# The sharp lip in conformal filling of a re-entrant trench

A sharp-lipped trench that widens with depth and is deeper than half its mouth width is sealed at its mouth before a conformal film has filled it, so the film encloses a void. We first derive the shape of this void for a trench whose lips, the edges where the walls meet the top surface, are sharp corners. We then round each lip to a radius $r$ and derive the changes in the closure thickness and in the position, width and area of the void. The results are evaluated for a TiN fill of a slot 20 nm wide and 100 nm deep with a re-entrance angle of 3°.

## Geometry and premises

The trench is straight, infinitely long and mirror-symmetric, so the problem lies in its cross-section. An area in this section is a volume per unit length of trench. The coordinate $x$ runs horizontally from the axis of the trench, and the depth $z$ runs downward from the flat top surface of the substrate. The floor is the plane $z=h$, and the walls are the planes

$$x=\pm\left(\frac{w}{2}+z\tan a\right),\qquad 0<a<\frac{\pi}{2}.$$

The mouth width $w$ is the distance between these two planes at $z=0$. The angle $a$ is measured from the vertical and is in radians in all formulas. The word *gap* means the horizontal distance between the two film surfaces at a given depth.

Four premises fix the problem.

1. **Growth is perfectly conformal.** When the film on the flat top surface has thickness $t$, the film occupies all points of the originally open space that lie within a distance $t$ of the substrate.
2. **Nothing moves after it is deposited.** The film is a continuum that neither flows nor is etched during growth, and the substrate is rigid.
3. **A sealed cavity receives no more material.** Premise 1 ceases to apply inside a cavity at the moment it is cut off from the space above, so the void keeps the shape it has at closure.
4. **The lips are sharp.** Each wall meets the top surface in a corner of zero radius.

Premise 1 gives three rules for constructing the film surface. A flat face moves a distance $t$ along its normal. A corner that projects into the open space, such as a lip, generates a circular arc of radius $t$ centred on that corner. In a recessed corner, such as the foot of a wall, the two displaced faces intersect and the corner stays sharp.

Premises 1 to 3 are kept throughout. Premise 4 is the one to be dropped.

## The void behind a sharp lip

### Closure and width

The unit normal of the right wall, pointing into the trench, has the $(x,z)$ components $(-\cos a,\ \sin a)$. Moving the wall by $t$ along this normal shifts it horizontally, at fixed depth, by $t\sec a$. The left wall moves by the same amount, so the gap between the coated walls is

$$g(z,t)=w+2z\tan a-2t\sec a. \tag{1}$$

The right lip is the point $(w/2,\ 0)$. The arcs of radius $t$ around the two lips leave the gap

$$g(z,t)=w-2\sqrt{t^2-z^2},\qquad -t\le z\le t\sin a. \tag{2}$$

Each arc joins its coated wall at the point reached by going a distance $t$ from the lip along the wall normal. This point lies at depth $t\sin a$, where (1) and (2) both give $w-2t\cos a$. The coated floor lies at $z=h-t$.

The gap (2) is smallest at $z=0$, where it equals $w-2t$. It increases from there down to the junction, and below the junction the gap (1) goes on increasing. The trench therefore closes at $z=0$ when the thickness reaches

$$t_0=\frac{w}{2}.$$

By premise 3, the gap below that point at $t=t_0$ is the width of the void. Below the lip arcs, (1) gives

$$W_0(z)=2z\tan a-w(\sec a-1),\qquad \frac{w}{2}\sin a\le z\le h-\frac{w}{2}. \tag{3}$$

Between the arcs, (2) gives the width $w-\sqrt{w^2-4z^2}$, which tapers to a cusp at $z=0$. We call this cusp the tip of the void. The range of depths in (3) exists provided that $(w/2)(1+\sin a)\le h$.

### Area

Let $\rho$ be the radius of the arcs at closure, which is $w/2$ for a sharp lip. The substitution $z=\rho\sin\varphi$ gives the area between the arcs:

$$A_{\rm arc}=\int_0^a 2\rho(1-\cos\varphi)\,\rho\cos\varphi\,d\varphi=\rho^2\,(2\sin a-\sin a\cos a-a).$$

The area between the straight walls is the integral of (3), with $w=2\rho$, from $\rho\sin a$ to $h-\rho$:

$$A_{\rm wall}=\left[(h-\rho)^2-\rho^2\sin^2a\right]\tan a-2\rho\,(\sec a-1)(h-\rho-\rho\sin a).$$

On adding the two, the terms $\pm2\rho^2\sin a$ cancel, and $\sin^2a\tan a+\sin a\cos a$ combines to $\tan a$. The area of the void is

$$A(\rho)=(h-\rho)^2\tan a-2\rho(h-\rho)(\sec a-1)+\rho^2(\tan a-a). \tag{4}$$

The sharp-lip value is $A_0=A(w/2)$.

## Where the sharp lip enters

Equation (1) and the floor position $h-t$ follow from the flat faces and make no use of premise 4. The premise enters in equation (2), where it puts the centre of the arc at $(w/2,\ 0)$ and makes its radius equal to the film thickness.

That one step settles two things. The depth of the centre is the depth at which the trench closes, so it places the tip of the void in the top plane. The distance of the centre from the axis is the radius that the arc must reach to close the trench, so it gives $t_0=w/2$.

The closure thickness is then inserted into (1) and into the floor position. The lip thus sets how much film the walls and the floor receive before the supply is cut off. For this reason a change of lip shape that alters the closure thickness also alters the width of the void between the straight walls and the depth of its floor.

## Rounding the lip

### The new geometry

Replace premise 4 by the following one: each lip is a circular arc of radius $r$, tangent to the top surface and to the wall, formed by removing material from the sharp corner. The top plane, the wall planes and the floor stay where they were. The width $w$ keeps its definition as the distance between the wall planes, now extended, at $z=0$.

The centre of the right lip lies inside the solid at a distance $r$ from both faces. Its distance from the top surface puts it at depth $r$. Its distance from the wall, measured along the wall normal, fixes its horizontal position $x_c$:

$$\left(x_c-\frac{w}{2}\right)\cos a-r\sin a=r.$$

Solving for $x_c$ gives

$$x_c=\frac{w}{2}+Kr,\qquad K\equiv\sec a+\tan a. \tag{5}$$

Since $a>0$, the factor $K$ exceeds 1. The rounded lip meets the wall at depth $r(1+\sin a)$, which must not exceed $h$.

### Closure

By premise 1, the film surface over the rounded lip is a concentric arc of radius $r+t$. Equation (2) is replaced by

$$g(z,t)=2x_c-2\sqrt{(r+t)^2-(z-r)^2},\qquad -t\le z\le r+(r+t)\sin a. \tag{6}$$

Below this range the gap is still given by (1). The smallest gap now lies at $z=r$, and it vanishes when $r+t=x_c$. The closure thickness $t_c$ and the depth of the tip are therefore

$$t_c=\frac{w}{2}+(K-1)\,r,\qquad z_{\rm tip}=r. \tag{7}$$

Rounding removes the part of the overhang that lay closest to the axis. The narrowest section moves down to a depth where the trench is wider, and more film is needed to close it. The radius of the arcs at closure is

$$\rho=r+t_c=\frac{w}{2}+Kr. \tag{8}$$

### Width of the void

Inserting $t_c$ into (1) gives the width below the arcs:

$$W(z)=W_0(z)-2r\,(K-1)\sec a,\qquad r+\rho\sin a\le z\le h-t_c. \tag{9}$$

The correction is the same at all depths in this range, because each wall has received the same extra thickness $(K-1)r$. The floor of the void rises by that extra thickness as well. The height of the void, from tip to floor, becomes $h-t_c-r=h-\rho$, which is less than the sharp-lip height by $Kr$.

The void is widest at its floor. There the width falls by the amount in (9), and by a further $2(K-1)r\tan a$ because the floor has risen to a narrower section. The two add to $2r(K-1)K$.

The range of depths in (9) exists provided that

$$\rho\,(1+\sin a)\le h. \tag{10}$$

Within this condition, (7) and (9) are linear in $r$. For the closure thickness, the tip depth and the width at fixed depth below the arcs, the first correction is the whole correction.

### Area of the void

Measure depth from the new tip by writing $\zeta=z-r$. Substitute $z=\zeta+r$, $t=\rho-r$ and $w=2(\rho-Kr)$ into (1). The terms in $r$ add up to $2r(\tan a+\sec a-K)=0$, which leaves

$$W=2\zeta\tan a-2\rho\,(\sec a-1),\qquad \rho\sin a\le\zeta\le h-\rho.$$

Between the arcs, (6) becomes $W=2\rho-2\sqrt{\rho^2-\zeta^2}$. These are the sharp-lip expressions with $2\rho$ in place of $w$. **The void behind a rounded lip is the void of a sharp-lipped trench of mouth width $w+2rK$, with the same $h$ and $a$, moved down by $r$.**

Its area is therefore (4), evaluated at the radius (8). Since (4) is quadratic in $\rho$, its Taylor series about $\rho=w/2$ ends at the second order:

$$A=A_0+A_1+A_2.$$

The derivative of (4) is

$$\frac{dA}{d\rho}=-2(h-\rho)\tan a-2(h-2\rho)(\sec a-1)+2\rho(\tan a-a).$$

Evaluating it at $\rho=w/2$ and multiplying by the increment $Kr$ gives the first correction,

$$A_1=-2rK\left[\left(h-\frac{w}{2}\right)\tan a+(h-w)(\sec a-1)-\frac{w}{2}(\tan a-a)\right]. \tag{11}$$

Half the second derivative, multiplied by $(Kr)^2$, gives the remainder,

$$A_2=K^2r^2\left[\,2\tan a+2(\sec a-1)-a\,\right]. \tag{12}$$

For a trench with $h\ge w$, the first term in the bracket of (11) exceeds the last in magnitude and the middle term is not negative. Then $A_1$ is negative, and a slight rounding shrinks the void. The remainder $A_2$ is positive because $\tan a>a$, so the first correction overstates the reduction by the amount (12).

### Small re-entrance angles

Let $a$ tend to zero at fixed $w$, $h$ and $r$. To first order in $a$ we have $K-1\simeq a$, so that

$$t_c-\frac{w}{2}\simeq ra,\qquad W-W_0\simeq-2ra.$$

Both changes vanish with the angle, whereas the tip moves down by $r$ at any angle. The area $A_0$ is itself of first order in $a$, so the relative corrections to it have finite limits:

$$\frac{A_1}{A_0}\to-\frac{2r}{h-w/2},\qquad \frac{A}{A_0}\to\left(1-\frac{r}{h-w/2}\right)^2. \tag{13}$$

In this limit the void is a slender triangle of height $h-w/2$. Rounding lowers its apex by $r$ and leaves the apex angle unchanged, and the area scales as the square of the height. To leading order in $a$ and $r$, the sharp-lip assumption thus errs by the fraction $2ra/w$ in the closure thickness and by the fraction $2r/(h-w/2)$ in the area.

## Size of the correction in the TiN slot

The slot has $w$ = 20 nm, $h$ = 100 nm and $a$ = 3°, which gives $K$ = 1.0538. We take an assumed lip radius of $r$ = 5 nm. No property of TiN appears in the premises, so the numbers below belong to the model of a conformal film on a lip of this assumed radius.

The arcs have the radius $\rho$ = 15.27 nm at closure. The left side of (10) is 16.1 nm, so the condition is met. Equation (9) holds from a depth of 5.80 nm down to the floor of the void.

| Quantity | Sharp lip | Rounded lip | Change |
|---|---|---|---|
| Closure thickness (nm) | 10.00 | 10.27 | 0.27 |
| Depth of the tip (nm) | 0 | 5.00 | 5.00 |
| Depth of the void floor (nm) | 90.00 | 89.73 | -0.27 |
| Width at $z=h/2$ (nm) | 5.213 | 4.675 | -0.539 |
| Width at the void floor (nm) | 9.406 | 8.839 | -0.567 |
| Area (nm²) | 422.0 | 372.7 | -49.3 |

The first correction (11) is $A_1$ = -50.9 nm², a reduction by 12.0 % of the sharp-lip area. The remainder (12) is $A_2$ = 1.5 nm², or 3.0 % of the magnitude of $A_1$. Together they reduce the area by 11.7 %. The small-angle form of $A_1/A_0$ in (13) gives a reduction of 11.1 %.

The closure thickness rises by 2.7 %. In this slot the relative change in void area is more than four times the relative change in closure thickness.

The next table adds two further assumed radii, 2 nm and 10 nm, both of which satisfy (10).

| $r$ (nm) | $t_c-w/2$ (nm) | $W-W_0$ (nm) | $A_1/A_0$ (%) | $(A-A_0)/A_0$ (%) |
|---|---|---|---|---|
| 2 | 0.108 | -0.215 | -4.8 | -4.8 |
| 5 | 0.269 | -0.539 | -12.0 | -11.7 |
| 10 | 0.538 | -1.077 | -24.1 | -22.6 |

By (11), the first correction reaches 5 % of $A_0$ at a lip radius of 2.07 nm. For smaller radii $A_2$ offsets part of $A_1$, so the area differs from the sharp-lip value by less than this percentage.

How well does the first correction describe the void as the lip radius grows? The plot shows $A/A_0$ against $r$ for $w$ = 20 nm, $h$ = 100 nm and $a$ = 3°, comparing the full result with the first correction alone and with the small-angle form of $A/A_0$ in (13). The straight line of the first correction is close to the full result at the assumed radius of 5 nm but falls below it by an amount that grows as $r^2$, whereas the small-angle form follows the curvature and stays slightly above the full result.

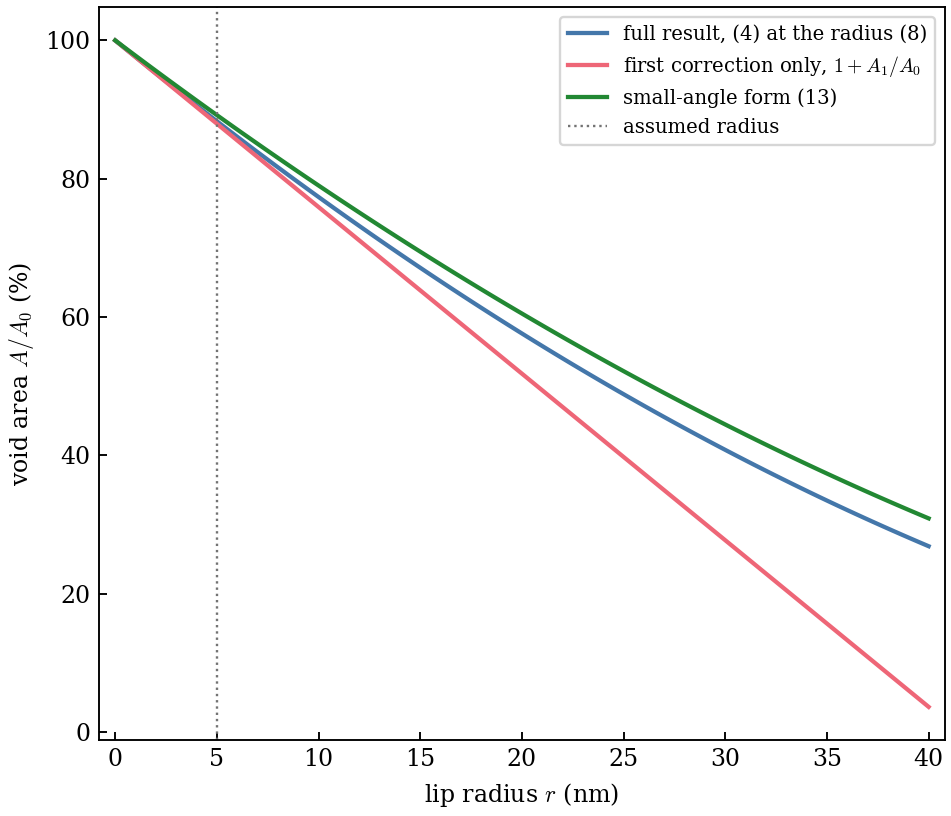

In this slot, removing the void by rounding takes a radius comparable with the depth. The arcs meet above the coated floor, and enclose a void, as long as $r<h-t_c$, that is, $\rho<h$. By (8), the height of the void reaches zero at

$$r_*=\frac{h-w/2}{K},$$

which is 85.4 nm for this slot. A lip of that radius still fits on the wall, since $r_*(1+\sin a)=(h-w/2)\cos a<h$.

## If the quoted width is the narrowest opening

For a sharp lip, the distance between the wall planes at $z=0$ is also the narrowest opening of the bare trench. For a rounded lip the two differ. By (5), the narrowest opening is

$$w_n=2(x_c-r)=w+2(K-1)\,r.$$

In terms of $w_n$, equations (7) and (8) read $t_c=w_n/2$ and $\rho=w_n/2+r$. The rule that the trench closes at half its width therefore survives rounding if the width is taken to be $w_n$. The same holds for the floor of the void, which lies at $h-w_n/2$.

The other corrections remain. The tip still lies at depth $r$, and the width below the arcs is

$$W(z)=2z\tan a-w_n(\sec a-1)-2r\,(K-1).$$

The first two terms are the sharp-lip formula (3) with $w_n$ in place of $w$, and the last is the correction. The radius $\rho$ now exceeds its sharp-lip value by $r$ instead of $Kr$. The first correction to the area is therefore (11), with $w_n$ in place of $w$, divided by $K$.

If the 20 nm of the slot is read as $w_n$, the assumed radius of 5 nm narrows the void by 0.538 nm. The first correction then reduces its area by 11.4 %, against 12.0 % under the original definition. More than nine tenths of the area correction remains after the change of definition.

## Consequence for planarization

Return to the original definition of $w$. Let deposition continue beyond closure, and model planarization as the removal of all material above a plane $z=d$, with $d\ge0$ and with no deformation of what remains. The cut opens the void when $d$ exceeds the depth of the tip. With a sharp lip, a cut to any depth between the top plane and the floor of the void opens it. With a rounded lip, the void stays sealed for $d<r$.

A cut that leaves the void sealed can still cross the groove that lies above the closure point. For $t>t_c$ the bottom of this groove is the point where the two arcs cross on the axis. Setting the gap (6) to zero, using $x_c=\rho$ and taking the upper crossing gives its depth,

$$z_g=r-\sqrt{(r+t)^2-\rho^2}.$$

The planarized surface is free of the groove when $z_g\le d$. For $d<r$ this requires

$$t\ge\sqrt{\rho^2+(r-d)^2}-r.$$

For the model slot and a cut at the top plane, $d=0$, the film must be at least 11.07 nm thick, which is 0.80 nm more than the closure thickness. The cut then leaves 5 nm of film on the axis above the tip of the void, where the sharp-lip result leaves none.

A cut to $d$ = 10 nm passes below the lip arcs in both geometries and opens the void in both. The sharp-lip formula (3) gives an opening 1.02 nm wide. With the assumed lip radius, (9) gives 0.48 nm, less than half of that width.